\section*{Self-limited but unequal: amine blocking in hafnia growth}

A hafnium amide (the precursor, index p) and dimethylamine (the by-product, index b) compete irreversibly for the same sites on hafnia. Their first-order capture rates per vacant site are $k_p p_p$ and $k_b p_b$. At a fixed pressure ratio $p_b/p_p$ the saturated precursor coverage is
\begin{equation}
\theta_p^{\mathrm{sat}}=\frac{1}{1+q},\qquad q=\frac{k_b p_b}{k_p p_p}.
\label{eq:sat}
\end{equation}
It is independent of further dose, but it varies wherever the gas ratio varies.

\paragraph{On ``the same sites''.}
Each site is vacant, holds one precursor fragment, or holds one amine molecule. The corresponding fractions of all sites obey
\begin{equation}
\theta_v+\theta_p+\theta_b=1 .
\label{eq:balance}
\end{equation}
Every precursor pulse starts with $\theta_v=1$; the model assumes that the preceding water pulse has removed the blocking amine and restored all sites. The rate constants are the same at every position and time. The pressure $p_b$ counts all the amine in the local gas, whatever its origin. After $n$ cycles the film thickness is taken as
\begin{equation}
h=n\,g_0\,\theta_p ,
\label{eq:thickness}
\end{equation}
where $g_0$ is the growth per cycle at $\theta_p=1$.

\paragraph{A model reactor.}
The assumed rate constants are $k_p=10\ \mathrm{Pa^{-1}\,s^{-1}}$ and $k_b=5\ \mathrm{Pa^{-1}\,s^{-1}}$, and the assumed unblocked growth is $g_0=0.1$ nm per cycle. The pulse lasts 1 s, and 100 cycles are run. During each pulse the local pressures are constant:
\begin{center}
\begin{tabular}{lcc}
 & inlet & outlet\\
\hline
$p_p$ (Pa) & 2 & 1\\
$p_b$ (Pa) & 0.2 & 0.6\\
$q$ & 0.0500 & 0.300
\end{tabular}
\end{center}

\paragraph{On ``saturated'': a wrong attempt.}
\textbf{The following argument is wrong.} The inlet coverage is $1/(1+q_{\mathrm{in}})=0.952$, which gives a thickness of 9.52 nm there. The pulse saturates both ends, so $\theta_v\to0$ and $d\theta_p/dt\to0$ at both. Hence
\begin{equation}
\theta_p^{\mathrm{out}}=\theta_p^{\mathrm{in}}
\qquad\textbf{(wrong)},
\label{eq:wrong}
\end{equation}
and the outlet film is also 9.52 nm thick. \textbf{This answer is wrong.}

\paragraph{The symptom.}
Count the occupied sites at the outlet. Both species draw on the same vacant sites, so the amine captures $q$ sites for each site captured by the precursor. From an empty surface at constant $q$ this gives $\theta_b=q\,\theta_p$. With the coverage from \eqref{eq:wrong}, the occupied fraction at the outlet would be
\begin{equation}
(1+q_{\mathrm{out}})\,\theta_p^{\mathrm{in}}
=\frac{1+q_{\mathrm{out}}}{1+q_{\mathrm{in}}}=1.24.
\end{equation}
This exceeds 1 and violates \eqref{eq:balance}: the surface would hold more occupants than sites.

\paragraph{The faulty line.}
The fault is \eqref{eq:wrong}. A vanishing rate says that a coverage has stopped changing; it does not say at what value. Setting $\theta_v=0$ in \eqref{eq:balance} leaves $\theta_p+\theta_b=1$, which is one equation for two unknowns. The missing equation is the capture ratio $\theta_b=q\,\theta_p$, and $q$ differs between the two ends.

\paragraph{On ``fixed pressure ratio'': the mended derivation.}
The rate equations are
\begin{equation}
\frac{d\theta_p}{dt}=k_p p_p\,\theta_v,\qquad
\frac{d\theta_b}{dt}=k_b p_b\,\theta_v .
\label{eq:rates}
\end{equation}
Measure the dose by the dimensionless exposure $u=k_p\int_0^t p_p\,dt'$. Then $d\theta_p/du=\theta_v$ and $d\theta_b/du=q\,\theta_v$. Adding these and using \eqref{eq:balance} gives
\begin{equation}
\frac{d\theta_v}{du}=-(1+q)\,\theta_v
\quad\Rightarrow\quad
\theta_v=e^{-(1+q)u}
\label{eq:vacant}
\end{equation}
for constant $q$. Integrating $d\theta_p/du=\theta_v$ from zero coverage yields
\begin{equation}
\theta_p(u)=\frac{1-e^{-(1+q)u}}{1+q}
\;\xrightarrow{\;u\to\infty\;}\;\frac{1}{1+q}.
\label{eq:dose}
\end{equation}
The two pressures may vary during the pulse, provided that their ratio stays fixed: their common time dependence enters through $u$ alone. The dose sets how nearly the surface is full, and the gas ratio sets who fills it.

\paragraph{The size of the error.}
At the end of the pulse the vacant fraction at the outlet is 2.3 × 10⁻⁶, from \eqref{eq:vacant}. The saturated limit \eqref{eq:sat} gives an outlet coverage of 0.769 and a thickness of 7.69 nm. The wrong answer is therefore too large by 1.83 nm. Relative to the correct outlet thickness, the error is
\begin{equation}
\frac{h_{\mathrm{in}}-h_{\mathrm{out}}}{h_{\mathrm{out}}}
=\frac{q_{\mathrm{out}}-q_{\mathrm{in}}}{1+q_{\mathrm{in}}},
\end{equation}
or 23.8\%. These values belong to the model with its assumed rate constants and unblocked growth.

\paragraph{On ``further dose''.}
Doubling every pulse takes $u$ to $2u$. By \eqref{eq:thickness} and \eqref{eq:dose}, the outlet film then gains
\begin{equation}
\Delta h=\frac{n g_0}{1+q}\left[e^{-(1+q)u}-e^{-2(1+q)u}\right],
\end{equation}
which is 1.7 × 10⁻⁵ nm in total over all cycles. The longer pulse does not close the gap of 1.83 nm, because the missing precursor sites are occupied by amine.

The pulse length is varied in the plot of film thickness at the inlet and outlet, calculated from \eqref{eq:thickness} and \eqref{eq:dose}; the local pressures, rate constants and unblocked growth of the model reactor are held fixed, as is the number of cycles, 100. Both curves level off, but at different heights: 9.52 nm at the inlet and 7.69 nm at the outlet.

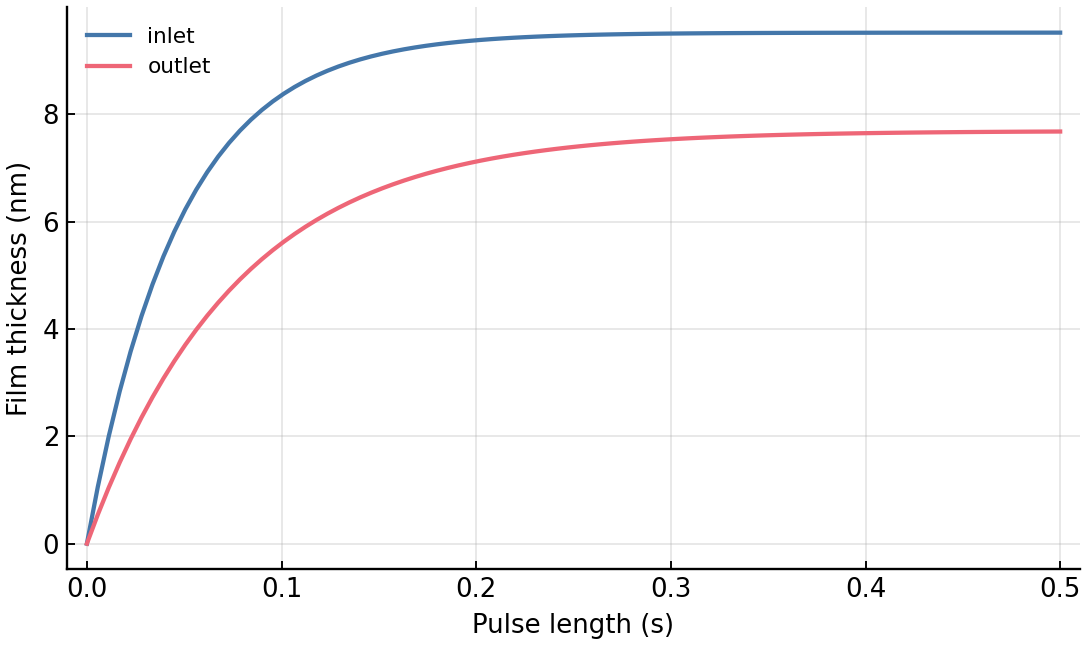

\paragraph{On ``wherever the gas ratio varies''.}
The ratio that counts is the one present while sites are being filled. Let $q=q_1$ up to exposure $u_1$ and $q=q_2$ afterwards. The first stage leaves a vacant fraction $v_1=e^{-(1+q_1)u_1}$, which the second stage divides in its own proportion:
\begin{equation}
\theta_p(\infty)=\frac{1-v_1}{1+q_1}+\frac{v_1}{1+q_2}.
\label{eq:history}
\end{equation}
This is a weighted mean of the two saturated coverages. As $u_1\to\infty$, $v_1\to0$ and the second gas mixture loses its influence. A precursor-rich finish cannot recover sites already blocked.

\paragraph{On ``ratio'' rather than ``pressure''.}
Let an inert carrier gas dilute the mixture so that both partial pressures are multiplied by the same factor $c>0$. Then $q$ and the saturated coverage are unchanged, while filling to a given $\theta_v$ takes $1/c$ times as long. To equalise saturated thickness at two positions, one must equalise $p_b/p_p$ there, since $k_b/k_p$ is common to both.

\paragraph{On ``irreversibly''.}
Let the amine desorb with rate constant $k_d>0$ while the precursor remains bound, at constant positive pressures. Then
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\theta_v\\ \theta_b\end{pmatrix}
=\begin{pmatrix}-(k_p p_p+k_b p_b)&k_d\\ k_b p_b&-k_d\end{pmatrix}
\begin{pmatrix}\theta_v\\ \theta_b\end{pmatrix}.
\end{equation}
The matrix has negative trace and positive determinant $k_p p_p k_d$, so both fractions decay to zero and $\theta_p\to1$. In that case a long enough dose does equalise the thickness. Result \eqref{eq:sat} therefore rests on the amine staying bound throughout the precursor pulse.